# Coulomb correction to bremsstrahlung: response to charge, screening and energy

## Statement

Units have $\hbar=c=1$; $m$ is the electron mass and $r_e=\alpha/m$. An electron of energy $E$ emits a photon of energy $k=yE$ in the potential

$$V(r)=-\frac{a}{r}\,e^{-r/R},\qquad a=Z\alpha,$$

of one fixed point nucleus screened at radius $R$. Emission is treated to first order in $\alpha$ and the potential to all orders in $a$. The premises are $E\gg m$, $E-k\gg m$ and $mR\gg1$.

**Davies–Bethe–Maximon correction.** The angle-integrated spectrum differs from its Born value, labelled B, by a term independent of screening:

$$y\frac{d\sigma}{dy}=y\frac{d\sigma_B}{dy}-4\sigma_0\,w(y)f(a),\tag{1}$$

$$f(a)=a^2\sum_{n=1}^\infty\frac1{n(n^2+a^2)}=\operatorname{Re}\psi(1+ia)+C.\tag{2}$$

Here $\sigma_0=Z^2\alpha r_e^2$, $w=\frac43-\frac43y+y^2$, $\psi$ is the digamma function and $C$ is Euler's constant.

The integrated spectrum is defined as $\Phi=\int_0^1y\,(d\sigma/dy)\,dy$, with the high-energy form (1) used over the whole interval. It equals

$$\Phi=4\sigma_0\Lambda,\qquad \Lambda=\ln(mR)+\frac59-D(\eta)-f(a),\qquad \eta=\frac{m^2R}{2E}.\tag{3}$$

The function $D$, defined in (7), accounts for incomplete screening. For $\eta\ll1$ its leading form is

$$D_0(\eta)=\frac{\pi}{2}\,\eta\left(\ln\frac1\eta+\frac16\right).\tag{4}$$

The Coulomb correction removes the fraction $\kappa=f/(\Lambda+f)$ of the Born value.

## Question and answer

Electrons of 500 MeV strike gold, $Z$ = 79, represented by a model atom with an assumed screening radius of 0.1 Å. Results that involve this radius are the model's. The reference values are $mR$ = 25.9, $\eta$ = 0.0132, $D$ = 0.0927, $f$ = 0.313 and $\Lambda$ = 3.404. They give $\Phi$ = 4.92 × 10⁻²³ cm² and $\kappa$ = 8.42 %.

*How does $\Phi$ respond when one condition is changed?*

1. Positrons in place of electrons leave it unchanged.
2. Lowering $Z$ to 74 (tungsten) at fixed $R$ lowers it by 11.5 %.
3. Doubling $R$ raises it by 18.5 %.
4. Doubling $E$ raises it by 1.15 %.
5. Removing the screening raises it by 104 %.

## Proof of the correction

The starting point is the eikonal (dipole) representation of the spin-averaged spectrum. It holds for a field region short compared with the formation length $\ell=2E(E-k)/(m^2k)$:

$$y\frac{d\sigma}{dy}=\frac{\alpha m^2}{2\pi^2}\int d^2\rho\,\Big\{y^2K_0^2(m\rho)+[1+(1-y)^2]K_1^2(m\rho)\Big\}S(\rho),\tag{5}$$

$$S(\rho)=4\int d^2b\,\sin^2\frac{\Delta\chi}{2},\qquad \Delta\chi=\chi(b)-\chi(|\mathbf b-\boldsymbol\rho|).$$

The $K_\nu$ are modified Bessel functions, and $\chi(b)=-\int V\,dz=2aK_0(b/R)$ is the phase gathered at impact parameter $b$. The Born value of $S$ is $S_B=\int d^2b\,\Delta\chi^2$.

The integrand of $S-S_B$ begins with $-\Delta\chi^4/12$ and falls at least as fast as $b^{-4}$ for $b\gg\rho$. The Bessel functions in (5) confine $\rho$ to order $1/m$. The difference therefore arises at distances of order $1/m$, which the premises make short compared with both $\ell$ and $R$. Hence (5) applies to the difference, and $\chi$ takes its logarithmic form, from which $R$ cancels:

$$\Delta\chi=2a\tau,\qquad \tau=\ln\frac{|\mathbf b-\boldsymbol\rho|}{b}.$$

A curve of constant $\tau$ is a circle of radius $\rho/(2\sinh|\tau|)$. The two signs of $\tau$ together supply the area $\pi\rho^2\cosh\tau\,d\tau/\sinh^3\tau$, so

$$S-S_B=-4\pi\rho^2\int_0^\infty(a^2\tau^2-\sin^2a\tau)\frac{\cosh\tau}{\sinh^3\tau}\,d\tau.$$

This is negative because $\sin^2a\tau\le a^2\tau^2$. Integration by parts and the expansion $1/\sinh^2\tau=4\sum_n ne^{-2n\tau}$ turn the integral into

$$\sum_{n=1}^\infty2n\int_0^\infty(2a^2\tau-a\sin2a\tau)\,e^{-2n\tau}d\tau=a^2\sum_{n=1}^\infty\left(\frac1n-\frac{n}{n^2+a^2}\right)=a^2f(a).$$

The last sum is also the real part of the series for $\psi(1+ia)+C$, which proves (2). Now insert $S-S_B=-4\pi a^2\rho^2f$ into (5). The moments $\int_0^\infty u^3K_0^2(u)\,du=\frac13$ and $\int_0^\infty u^3K_1^2(u)\,du=\frac23$ combine to $w(y)$, which proves (1).

## The Born term and its integral

The Bethe–Heitler spectrum for this potential, under the same premises and with $s=R/\ell=\eta y/(1-y)$, is

$$y\frac{d\sigma_B}{dy}=4\sigma_0\Big\{[1+(1-y)^2]\big[\ln(mR)+\tfrac12-d_1\big]-\tfrac23(1-y)\big[\ln(mR)+\tfrac13-d_2\big]\Big\},\tag{6}$$

$$d_1=\tfrac12\ln(1+s^2)+s\arctan\frac1s,$$

$$d_2=\tfrac12\ln(1+s^2)-2s^2\left[1-s\arctan\frac1s-\tfrac34\ln\left(1+\frac1{s^2}\right)\right].$$

The coefficient of $\ln(mR)$ in the braces is $w$, so (1) subtracts $f$ from the Born logarithm. Since $\int_0^1w\,dy=1$, integration gives (3), with

$$D(\eta)=\int_0^1\Big\{[1+(1-y)^2]\,d_1-\tfrac23(1-y)\,d_2\Big\}dy.\tag{7}$$

To obtain (4), use $d_1'(s)=\arctan(1/s)$ and integrate by parts:

$$\int_0^1d_1\,dy=\eta\int_0^\infty\frac{\arctan(1/s)}{\eta+s}\,ds\simeq\frac\pi2\,\eta\ln\frac1\eta.$$

The constants from $s<1$ and $s>1$ cancel under $s\to1/s$. The term $(1-y)^2d_1$, with $d_1\simeq\pi s/2$, adds $\pi\eta/12$. The function $d_2$ starts at order $s^2\ln s$ and adds nothing linear in $\eta$.

For a bare nucleus, $R\to\infty$, one has $d_1\to\ln s+1$ and $d_2\to\ln s+\frac56$. Both logarithmic brackets in (6) become $\ln[2E(1-y)/(my)]-\frac12$. With $\int_0^1w\ln[(1-y)/y]\,dy=\frac16$,

$$\Lambda_{\rm bare}=\ln\frac{2E}{m}-\frac13-f(a).\tag{8}$$

## Response by reasoning

**1. Sign of the charge.** A positron reverses the sign of $a$. Both $\sigma_0$ and $f$ are even in the charge, so $\Phi$ stays the same.

**2. Nuclear charge.** At fixed $R$ the Born part of $\Lambda$ does not contain $Z$, while

$$g=a\frac{df}{da}=2a^2\sum_{n=1}^\infty\frac{n}{(n^2+a^2)^2}>0.$$

A lower charge thus raises $\Lambda$ by $\Delta\Lambda\simeq-g\,\Delta\ln Z$, with $g$ = 0.494 for gold. The integrated spectrum falls more slowly than $Z^2$, with the local exponent $2-g/\Lambda$ = 1.85.

**3. Screening radius.** Doubling $R$ admits more distant collisions and adds $\ln2$ to the logarithm. It also doubles $\eta$, and $D_0$ increases with $\eta$ as long as $\ln(1/\eta)>\frac56$. The gain is therefore below $\ln2$: $\Delta\Lambda\simeq\ln2-D_0(2\eta)+D_0(\eta)$.

**4. Energy.** Doubling $E$ halves $\eta$ and leaves the other terms of (3) fixed, so $\Delta\Lambda\simeq D_0(\eta)-D_0(\eta/2)>0$. The response saturates: as $E\to\infty$, the relative gain in $\Phi$ tends to $D/\Lambda$ = 2.72 %.

The saturation follows from $D\to0$ in (3), as the plot of $\Lambda$ against $E$ shows for $Z$ = 79 and $R$ = 0.1 Å. With rising energy the curves calculated with $D$ and with its leading form $D_0$ approach the same complete-screening limit, 3.497, which is already close to the value 3.404 at 500 MeV. The Born curve lies higher by $f$ = 0.313 at every energy.

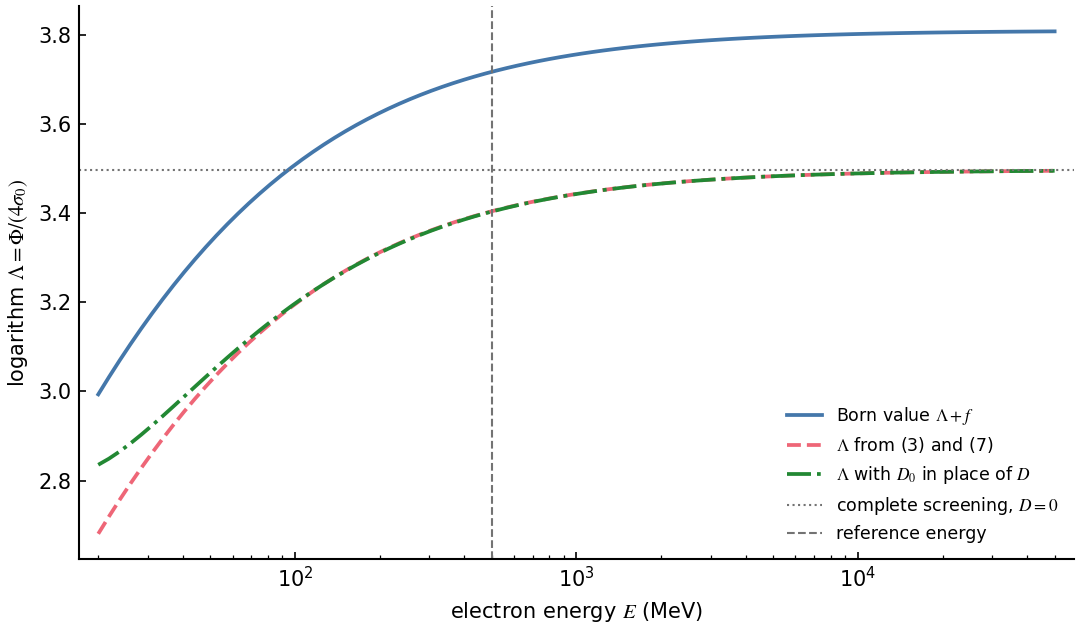

**5. No screening.** The formation length replaces $R$ as the outer cutoff of the logarithm. Subtracting (3) from (8) gives $\Delta\Lambda\simeq\ln(1/\eta)-\frac89+D_0(\eta)$, which is positive for the reference atom.

Changes 2 to 5 all lower $\kappa$: the first by lowering $f$, the other three by raising the Born value at fixed $f$.

## Response by calculation

The calculated columns use (2), (3) and (8), with (7) integrated numerically.

| Change | $\Delta\Lambda$, predicted | $\Delta\Lambda$, calculated | Change of $\Phi$ (%) | $f$ | $\kappa$ (%) |
|---|---|---|---|---|---|
| Positron | 0 | 0 | 0 | 0.313 | 8.42 |
| $Z$ = 74 | 0.0323 | 0.0311 | −11.5 | 0.282 | 7.58 |
| $R$ doubled | 0.6286 | 0.6290 | 18.5 | 0.313 | 7.20 |
| $E$ doubled | 0.0395 | 0.0391 | 1.15 | 0.313 | 8.33 |
| Bare nucleus | 3.5295 | 3.5288 | 104 | 0.313 | 4.32 |

Each prediction lies within one part in twenty of the calculated value. In every row with the charge of gold, the Coulomb correction subtracts the same amount, $4\sigma_0f$ = 4.52 × 10⁻²⁴ cm².

## A photon in place of the electron

Let a photon of energy $\omega$ create a pair on the bare nucleus, with lepton energies $x\omega\gg m$ and $(1-x)\omega\gg m$. The difference of $d\sigma/dx$ from its Born value is the right side of (5) with $S$ replaced by $S-S_B$ and the braces by $K_0^2+[x^2+(1-x)^2]K_1^2$. The same moments give the weight $1-\frac43x(1-x)$, so $f$ is again subtracted from the Bethe–Heitler logarithm:

$$\frac{d\sigma}{dx}=4\sigma_0\left[1-\tfrac43x(1-x)\right]\left[\ln\frac{2\omega x(1-x)}{m}-\frac12-f\right].$$

Integrating this form over $0<x<1$ gives

$$\sigma_{\rm pair}=\frac{28}{9}\,\sigma_0\left[\ln\frac{2\omega}{m}-\frac{109}{42}-f(a)\right].$$

At $\omega=E$ the Born part of this bracket is smaller than that of (8) by $\frac{95}{42}$, so the same $f$ must remove a larger fraction. For a bare gold nucleus at 500 MeV, $\sigma_{\rm pair}$ = 5.26 × 10⁻²³ cm², and the fraction removed is 6.28 %, against 4.32 % for bremsstrahlung.